# Direct ion flux on the sidewall of a deep slit

A vertical slit is open to ions that travel almost straight down. Their small sideways motion carries some of them into the walls. This guide derives the flux they deliver at a chosen depth. At each **Predict** prompt, write down your answer before reading on.

## 1. Geometry and premises

Let $z$ be the depth below the opening, positive downward. The slit occupies $0<x<w$ and extends without end along $y$. Its walls are the vertical planes $x=0$ and $x=w$, and its opening lies in the plane $z=0$. The derivation uses these premises:

1. **Uniform supply.** The same ion flux arrives at every point of the opening. Its value $G$ is the number of ions crossing unit horizontal area per unit time.
2. **Straight paths.** Inside the slit, ions meet neither collisions nor electric or magnetic forces that bend their paths.
3. **Direct arrivals.** An ion is counted at its first contact with a wall. Reflected ions are left out of the count.
4. **Gaussian slopes.** Each ion has a projected slope
$$u=\frac{v_x}{v_z}=\tan\theta ,\qquad v_z>0,$$
where $\theta$ is the angle from the vertical after projection onto the $xz$ plane. Of the horizontal-plane flux, the fraction with slope between $u$ and $u+du$ is $f(u)\,du$, with
$$f(u)=\frac{1}{\sqrt{2\pi}\,s}\,e^{-u^2/(2s^2)} .$$

The function $f$ has unit area, zero mean and rms value $s$. It weights ions by their contribution to the *flux* through a horizontal plane. For a narrow distribution, $\tan\theta\to\theta$, so $s$ is also the rms projected angle in radians to leading order. Section 7 bounds the difference between a Gaussian in slope and a Gaussian in angle.

We seek $\Gamma(z)$, the number of direct ion impacts per unit wall area per unit time at depth $z$.

## 2. Which slopes can reach the point?

Take the wall $x=w$. An ion entering at $x_0$ with slope $u$ follows
$$x=x_0+uz .$$

**Predict:** Which range of $u$ connects the opening to the wall point at depth $z$?

Setting $x=w$ gives $x_0=w-uz$. The entry point must satisfy $0<x_0<w$, hence
$$0<u<\frac{w}{z}.$$

Each slope in this range has an unobstructed path. Along it, $x$ rises steadily from $x_0$ to $w$, so the ion touches neither wall before it reaches the chosen point.

The lower limit belongs to ions moving parallel to the wall. The upper limit belongs to the ray from the opposite edge of the opening. A steeper sideways slope would require an entry point with $x_0<0$, which is covered by the mask.

## 3. From horizontal flux to wall flux

Consider a wall strip between depths $z$ and $z+dz$, with unit length along $y$. First keep just the ions with slopes between $u$ and $u+du$.

**Predict:** How wide is the strip of the opening that supplies them?

From $x_0=w-uz$ at fixed $u$,
$$|dx_0|=u\,dz .$$

The horizontal flux in this slope class is $Gf(u)\,du$. Multiplying by the supplying area per unit length gives the arrival rate
$$Gf(u)\,du\;u\,dz .$$

Motion along $y$ does not change this rate. The supply is uniform along the endless slit, so displacement along $y$ removes as many ions from a unit length as it brings in.

The receiving wall area per unit length is $dz$. Division by it gives
$$d\Gamma=G\,u\,f(u)\,du .$$

The factor $u$ also follows from velocities. If a group of ions has number density $dn$ and velocity components $v_x,v_z$, its horizontal-plane flux is $v_z\,dn$ and its flux on the vertical wall is $v_x\,dn$. Their ratio is $v_x/v_z=u$. The two arguments agree, and neither requires all ions to have the same speed.

## 4. Carry out the integral

Adding the permitted slope classes gives
$$\Gamma(z)=\frac{G}{\sqrt{2\pi}\,s}\int_0^{w/z}u\,e^{-u^2/(2s^2)}\,du .$$

**Predict:** Which substitution turns the integrand into a plain exponential?

Let
$$p=\frac{u^2}{2s^2},\qquad dp=\frac{u\,du}{s^2},\qquad u\,du=s^2\,dp .$$

The lower limit becomes $0$, and the upper limit becomes
$$q=\frac{w^2}{2s^2z^2}.$$

Therefore
$$\Gamma(z)=\frac{Gs}{\sqrt{2\pi}}\int_0^q e^{-p}\,dp
=\frac{Gs}{\sqrt{2\pi}}\left(1-e^{-q}\right),$$
or
$$\boxed{\Gamma(z)=\frac{Gs}{\sqrt{2\pi}}\left[1-\exp\!\left(-\frac{w^2}{2s^2z^2}\right)\right]} .$$

Reversing the sign of $x$ exchanges the walls and leaves $f$ unchanged. The wall $x=0$ thus receives the same flux.

## 5. Read the result from top to bottom

**Predict:** Does the flux tend to zero just below the opening?

As $z\to0^+$, $q\to\infty$ and
$$\Gamma\to\frac{Gs}{\sqrt{2\pi}} .$$

The limit is nonzero. Close to the opening, the wall receives ions of every positive slope, and the contribution of the positive half of the Gaussian to the mean of $u$, $\int_0^\infty u f\,du$, equals $s/\sqrt{2\pi}$.

As $z$ increases, $q$ decreases, so $\Gamma$ decreases. At great depth $q\to0$ and $1-e^{-q}\to q$ to leading order. This gives
$$\Gamma\to\frac{Gw^2}{2\sqrt{2\pi}\,s\,z^2}.$$

The inverse-square dependence has two sources: the range of permitted slopes shrinks as $1/z$, and the average projection factor $u$ within that range also shrinks as $1/z$.

The flux is half its value at the top when $e^{-q}=1/2$, or $q=\ln2$. Solving for depth,
$$z_{1/2}=\frac{w}{s\sqrt{2\ln2}} .$$

**Predict:** At a fixed depth, does a broader distribution raise the wall flux?

Set $t=sz/w$, so that $q=1/(2t^2)$. Then
$$\Gamma=\frac{Gw}{\sqrt{2\pi}\,z}\,h(t),\qquad h(t)=t\left(1-e^{-1/(2t^2)}\right).$$

Differentiation gives
$$h'(t)=1-\left(1+\frac1{t^2}\right)e^{-1/(2t^2)}
=1-(1+2q)e^{-q}.$$

Thus $h'>0$ when $e^q>1+2q$. The function $e^q-1-2q$ is convex, vanishes at $q=0$ and has slope $-1$ there. It therefore has one positive root, $q_*=$ 1.256, and is positive above that root. The corresponding value of $t$ is
$$t_*=\frac1{\sqrt{2q_*}},$$
which equals 0.6308.

So the answer depends on depth. For $sz/w<t_*$, broadening raises the wall flux because more ions have appreciable sideways slopes. For $sz/w>t_*$, broadening lowers it because the loss of ions at smaller permitted slopes outweighs any gain at larger permitted ones.

The curves cross: the broadest distribution gives the largest wall flux near the opening and the smallest at great depth. Plotted is $\Gamma/G$ against $z/w$, with $s$ held at 0.01, 0.02 and 0.04. Each curve starts on a plateau and bends over into the inverse-square fall, and it does so at a smaller depth when $s$ is larger.

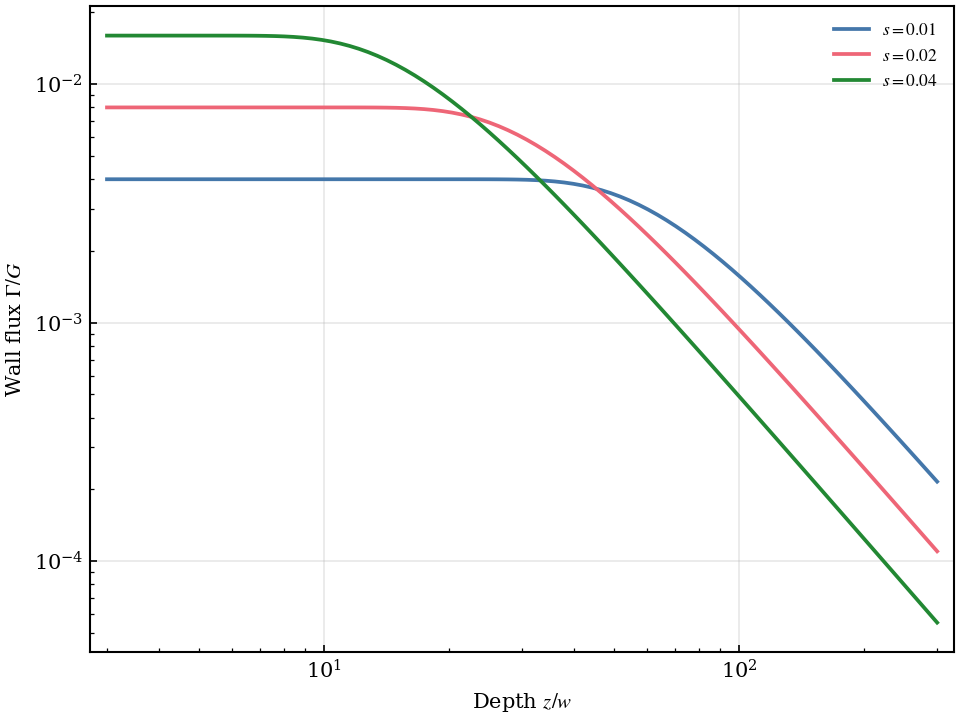

## 6. Check the count by conservation

The wall flux can be tested without using the projection factor $u$. Count the ions that still cross a horizontal plane at depth $z$, then ask how fast their number falls with depth.

An ion at $(x,z)$ entered at $x-uz$. This entry point lies in the opening when
$$\frac{x-w}{z}<u<\frac{x}{z}.$$

The horizontal flux at that position is therefore
$$\Gamma_h(x,z)=G\int_{(x-w)/z}^{x/z}f(u)\,du
=\frac G2\left[\operatorname{erf}\!\left(\frac{x}{\sqrt2\,sz}\right)+\operatorname{erf}\!\left(\frac{w-x}{\sqrt2\,sz}\right)\right].$$

Integrate across the slit. The substitution $x\to w-x$ shows that the two error functions contribute equally, so the crossing rate per unit slit length is
$$B(z)=G\int_0^w\operatorname{erf}\!\left(\frac{x}{\sqrt2\,sz}\right)dx .$$

**Predict:** What should $-dB/dz$ equal?

Ions leave the downward stream by striking either of two equal walls. Conservation therefore requires $-dB/dz=2\Gamma$. To verify it, use $d\,\operatorname{erf}(\xi)/d\xi=(2/\sqrt\pi)e^{-\xi^2}$:
$$-\frac{dB}{dz}
=G\sqrt{\frac2\pi}\,\frac1{sz^2}\int_0^w x\,e^{-x^2/(2s^2z^2)}\,dx .$$

The remaining integral equals $s^2z^2(1-e^{-q})$. Hence
$$-\frac{dB}{dz}=G\sqrt{\frac2\pi}\,s\left(1-e^{-q}\right)
=\frac{2Gs}{\sqrt{2\pi}}\left(1-e^{-q}\right)=2\Gamma .$$

The independent count confirms both the prefactor and the exponent.

The integral for $B$ can also be completed by parts. Dividing by the entering rate $Gw$ gives the fraction that reaches depth $z$ without touching a wall:
$$P(z)=\frac{B(z)}{Gw}
=\operatorname{erf}\!\left(\frac{w}{\sqrt2\,sz}\right)
-\sqrt{\frac2\pi}\,\frac{sz}{w}\left(1-e^{-q}\right).$$

## 7. What if the angle is Gaussian?

Suppose that the projected angle, rather than its tangent, follows a Gaussian with parameter $s$. Downward motion requires $|\theta|<\pi/2$, so cut the Gaussian there and normalise it with
$$N=\operatorname{erf}\!\left(\frac{\pi}{2\sqrt2\,s}\right).$$

The ray count of Section 3 now gives
$$\Gamma_\theta=\frac{G}{N\sqrt{2\pi}\,s}\int_0^{\theta_m}\tan\theta\;e^{-\theta^2/(2s^2)}\,d\theta,\qquad
\theta_m=\arctan\frac wz .$$

**Predict:** Which ratio measures the change from angle to slope?

Define
$$r=\frac{\theta_m}{w/z}=\frac{\theta_m}{\tan\theta_m}<1 .$$

On $0\le\theta<\pi/2$ the tangent is convex and starts at zero with unit slope. Consequently it lies above its tangent line at the origin, and up to $\theta_m$ it lies below the chord to that point:
$$\theta\le\tan\theta\le\frac{\theta}{r}\qquad(0\le\theta\le\theta_m).$$

Insert these bounds in the integral. Since $\theta_m^2/(2s^2)=r^2q$,
$$\frac{Gs}{N\sqrt{2\pi}}\left(1-e^{-r^2q}\right)
\le\Gamma_\theta\le
\frac{Gs}{rN\sqrt{2\pi}}\left(1-e^{-r^2q}\right).$$

The function $1-e^{-q}$ is increasing, concave and zero at the origin. With $r<1$ this implies
$$r^2(1-e^{-q})\le1-e^{-r^2q}\le1-e^{-q}.$$

Dividing by the boxed result leaves
$$\frac{r^2}{N}\le\frac{\Gamma_\theta}{\Gamma}\le\frac1{rN}.$$

For a deep slit, $w/z\to0$ and $r\to1$. For a narrow distribution, $s\to0$ and $N\to1$. Both bounds then tend to one, so the two descriptions give the same wall flux in this joint limit.

## 8. Numerical illustration: a slit in a carbon mask

Consider a slit 100 nm wide in a carbon mask, with $s=$ 0.02 rad. Evaluate the flux at a depth of 3000 nm, for an assumed horizontal-plane ion flux $G$ of 10¹⁶ cm⁻² s⁻¹. The premises of Section 1 define the model; the mask enters through its geometry.

**Predict:** Is this point above or below the half-flux depth?

The half-flux depth is 4250 nm, so the point lies above it and receives more than half the top-of-wall flux. In detail:

- The exponent is $q=$ 1.39.
- The shadowing factor is $1-e^{-q}=$ 0.751.
- The ratio of wall flux to horizontal flux is $\Gamma/G=$ 0.00599.

The direct flux on each wall is therefore

**$\Gamma=$ 5.99 × 10¹³ cm⁻² s⁻¹.**

Here $sz/w=$ 0.600, which is below $t_*$. A slight broadening of the distribution would thus raise the wall flux at this depth.

The fraction of entering ions that reaches this depth without wall contact is $P=$ 0.545. The remaining fraction, 0.455, has struck the two walls higher up. The flux per wall area is a small part of $G$, but it is collected over a wall much taller than the slit is wide.

Finally, Section 7 places $\Gamma_\theta/\Gamma$ between 0.99926 and 1.0004. Reading $s$ as the parameter of a Gaussian in angle therefore changes this model's wall flux by less than 0.074 percent.